POTENTIAL WINDOW OF SOLID CuCl ON COPPER: PROBLEMS WITH SOLUTIONS

Conventions and premises

All half-reactions are written as reductions, and all potentials refer to one common reference electrode. Square brackets denote free-ion concentrations divided by c° = 1 mol/L, so K and Ksp below are pure numbers. Activity coefficients are set to one, and the solids Cu and CuCl are pure, with unit activity. The copper species compared are Cu, CuCl, Cu⁺ and Cu²⁺. T is the absolute temperature, R the gas constant and F the Faraday constant.

The two standard potentials are

E₁° for Cu⁺ + e⁻ → Cu,
E₂° for Cu²⁺ + e⁻ → Cu⁺.

The two equilibrium constants are

K = [Cu²⁺]/[Cu⁺]² for 2 Cu⁺ ⇌ Cu + Cu²⁺,
Ksp = [Cu⁺][Cl⁻] for CuCl ⇌ Cu⁺ + Cl⁻.

For a one-electron reduction with equilibrium potential E_eq, the reaction Gibbs energy at electrode potential E is ΔG = F(E − E_eq). The reduction is therefore driven forward for E < E_eq and backward for E > E_eq.

PROBLEM 1. The disproportionation constant

Express E₁° − E₂° through K.

Solution. Subtract the second half-reaction from the first. The electrons cancel and the result is

2 Cu⁺ → Cu + Cu²⁺.

The standard Gibbs energies of the half-reactions are −FE₁° and −FE₂°, so the difference has

ΔG° = −F(E₁° − E₂°).

Since ΔG° = −RT ln K,

E₁° − E₂° = (RT/F) ln K.   (1)

A value K > 1 thus means E₁° > E₂°.

PROBLEM 2. The lower edge: CuCl/Cu

Find the equilibrium potential E_a of CuCl + e⁻ → Cu + Cl⁻.

Solution. When copper and CuCl are both in equilibrium with the solution, the Cu⁺/Cu couple obeys

E = E₁° + (RT/F) ln[Cu⁺].

The solid fixes the cuprous concentration at [Cu⁺] = Ksp/[Cl⁻]. Hence

E_a = E₁° + (RT/F) ln(Ksp/[Cl⁻]).   (2)

More chloride lowers E_a, because chloride is a product of the reduction.

PROBLEM 3. The upper edge: Cu²⁺/CuCl

Find the equilibrium potential E_b of Cu²⁺ + Cl⁻ + e⁻ → CuCl.

Solution. The Cu²⁺/Cu⁺ couple obeys

E = E₂° + (RT/F) ln([Cu²⁺]/[Cu⁺]).

Saturation with CuCl again gives [Cu⁺] = Ksp/[Cl⁻], so

E_b = E₂° + (RT/F) ln([Cu²⁺][Cl⁻]/Ksp).   (3)

More chloride raises E_b, because here chloride is a reactant.

PROBLEM 4. The window and its opening

(a) In which range of E is CuCl stable against both reduction to Cu and oxidation to Cu²⁺?
(b) Find the width of the range and the chloride concentration at which it opens.
(c) Show that dissolution as Cu⁺ does not narrow the range when Cu⁺ is in equilibrium with either Cu or Cu²⁺ at the potential E.

Solution.

(a) Reduction to copper has ΔG = F(E − E_a), which is positive for E > E_a. Oxidation to Cu²⁺ is the reverse of the reaction in Problem 3 and has ΔG = F(E_b − E), which is positive for E < E_b. CuCl is stable against both for

E_a < E < E_b.

Such potentials exist if and only if E_b > E_a.

(b) Subtract (2) from (3):

E_b − E_a = E₂° − E₁° + (RT/F) ln([Cu²⁺][Cl⁻]²/Ksp²).

By (1), E₂° − E₁° = −(RT/F) ln K. With W = E_b − E_a,

W = (RT/F) ln{[Cu²⁺][Cl⁻]²/(K Ksp²)}.   (4)

The window is open when W > 0, that is, when the argument of the logarithm exceeds one:

[Cl⁻] > Ksp √(K/[Cu²⁺]).   (5)

If W is positive, it is the width of the window. If W is negative, the two edges have changed order and no window exists.

(c) If Cu⁺ is in equilibrium with copper, then [Cu⁺] = exp[F(E − E₁°)/RT], and (2) gives

[Cu⁺][Cl⁻]/Ksp = exp[F(E − E_a)/RT].

If Cu⁺ is instead in equilibrium with Cu²⁺, then [Cu⁺] = [Cu²⁺] exp[−F(E − E₂°)/RT], and (3) gives

[Cu⁺][Cl⁻]/Ksp = exp[F(E_b − E)/RT].

Both ratios exceed one inside the window. The solution is then supersaturated with CuCl, so the solid does not dissolve.

PROBLEM 5. The centre of the window and the saturation ratio

(a) Show that the equilibrium potential E_c of Cu²⁺ + 2 e⁻ → Cu lies midway between E_a and E_b.
(b) Let S = [Cu⁺][Cl⁻]/Ksp be the saturation ratio when Cu⁺ is in equilibrium with both Cu and Cu²⁺. Express W through S.

Solution.

(a) Adding the two one-electron steps gives a standard Gibbs energy of −F(E₁° + E₂°) for two electrons. The Nernst equation is therefore

E_c = (E₁° + E₂°)/2 + (RT/2F) ln[Cu²⁺].

In the mean of (2) and (3), the product of the arguments is

(Ksp/[Cl⁻]) · ([Cu²⁺][Cl⁻]/Ksp) = [Cu²⁺].

Hence (E_a + E_b)/2 = E_c, and the edges are

E_a = E_c − W/2 and E_b = E_c + W/2.   (6)

(b) The definition of K gives [Cu⁺] = √([Cu²⁺]/K), so

S = ([Cl⁻]/Ksp) √([Cu²⁺]/K).

S² is the argument of the logarithm in (4), and therefore

W = (2RT/F) ln S.   (7)

The window opens at S = 1. At that point copper in equilibrium with its cupric solution supplies just enough Cu⁺ to saturate the solution with CuCl.

PROBLEM 6. Application: 1 mM cupric ion with 1 mM chloride

A laboratory cell at 298.15 K holds copper in a solution with free concentrations of 1 mM Cu²⁺ and 1 mM Cl⁻. The model bath has the assumed constants K = 10⁶ and Ksp = 2 × 10⁻⁷.

(a) Is there a potential window for CuCl?
(b) Which phase or ion is stable on either side of E_c?
(c) Which chloride concentration, at the same cupric concentration, opens the window? Which cupric concentration does so at the same chloride concentration?
(d) Find the width after the chloride is raised to 10 mM.
(e) For which other values of K and Ksp does the answer to (a) stand?

Solution.

(a) The concentrations enter as [Cu²⁺] = 0.00100 and [Cl⁻] = 0.00100. The thermal voltage is RT/F = 25.7 mV. The argument of the logarithm in (4) is 0.0250, which gives

W = E_b − E_a = −94.8 mV.

W is negative, so the model bath has no window for CuCl.

The saturation ratio confirms this. Copper in equilibrium with the cupric solution gives a cuprous concentration of 0.0316 mM. The saturation ratio is S = 0.158, which is below one, and (7) returns the same W.

(b) By (6), the edges relative to the Cu²⁺/Cu potential are

E_a − E_c = 47.4 mV,
E_b − E_c = −47.4 mV.

Between E_b and E_a, CuCl is unstable against both reduction and oxidation. Below E_b it is unstable against reduction, and above E_a against oxidation. The reduction Cu²⁺ + 2 e⁻ → Cu has ΔG = 2F(E − E_c). Copper is therefore stable relative to Cu²⁺ below E_c, and Cu²⁺ relative to copper above E_c.

(c) At the given cupric concentration, (5) requires chloride above

Ksp √(K/[Cu²⁺]) c° = 6.32 mM.

The 1 mM present lies below this threshold. Solving (5) for the cupric ion at the given chloride concentration requires cupric ion above

(K Ksp²/[Cl⁻]²) c° = 40 mM.

(d) Chloride enters (4) squared, so a tenfold increase adds (2RT/F) ln 10 = 118 mV to W. The new value is

W = 23.5 mV.

It is positive, so the window is open and this is its width.

The plot below shows both edges relative to E_c against the free chloride concentration, with 1 mM Cu²⁺, T = 298.15 K and the assumed K = 10⁶ and Ksp = 2 × 10⁻⁷ held fixed. The edges cross at 6.32 mM chloride. To the left E_b lies below E_a and there is no window; to the right CuCl is stable between the two lines, and the window widens as chloride is added.

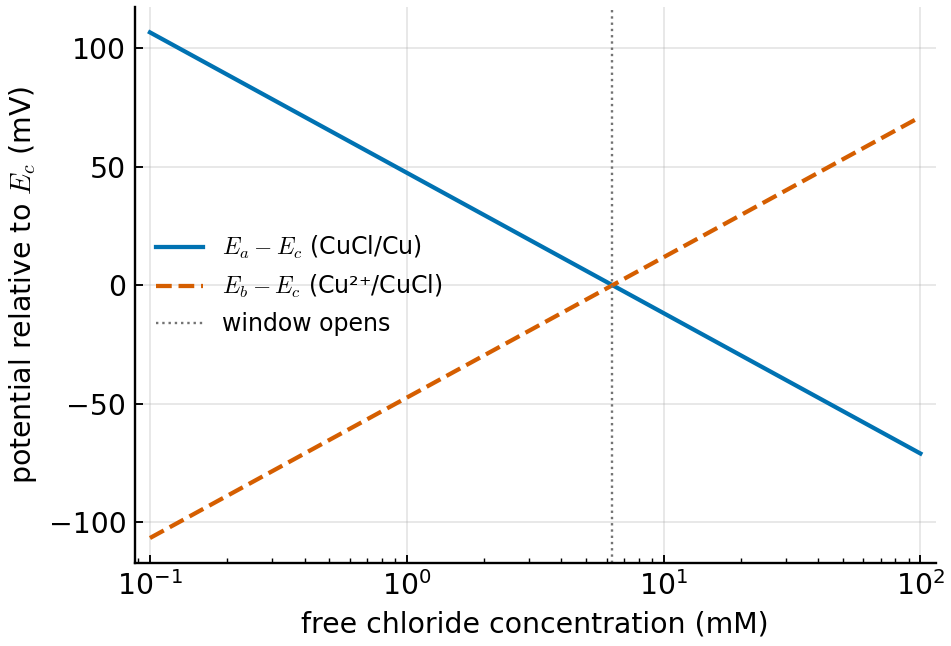

(e) By (5), the window is closed whenever

Ksp √K > [Cl⁻] √[Cu²⁺] = 3.16 × 10⁻⁵.

The assumed constants give Ksp √K = 2.00 × 10⁻⁴, which meets this condition. Every other pair of constants that meets it leads to the same answer: with 1 mM cupric ion and 1 mM chloride, CuCl has no potential window on copper.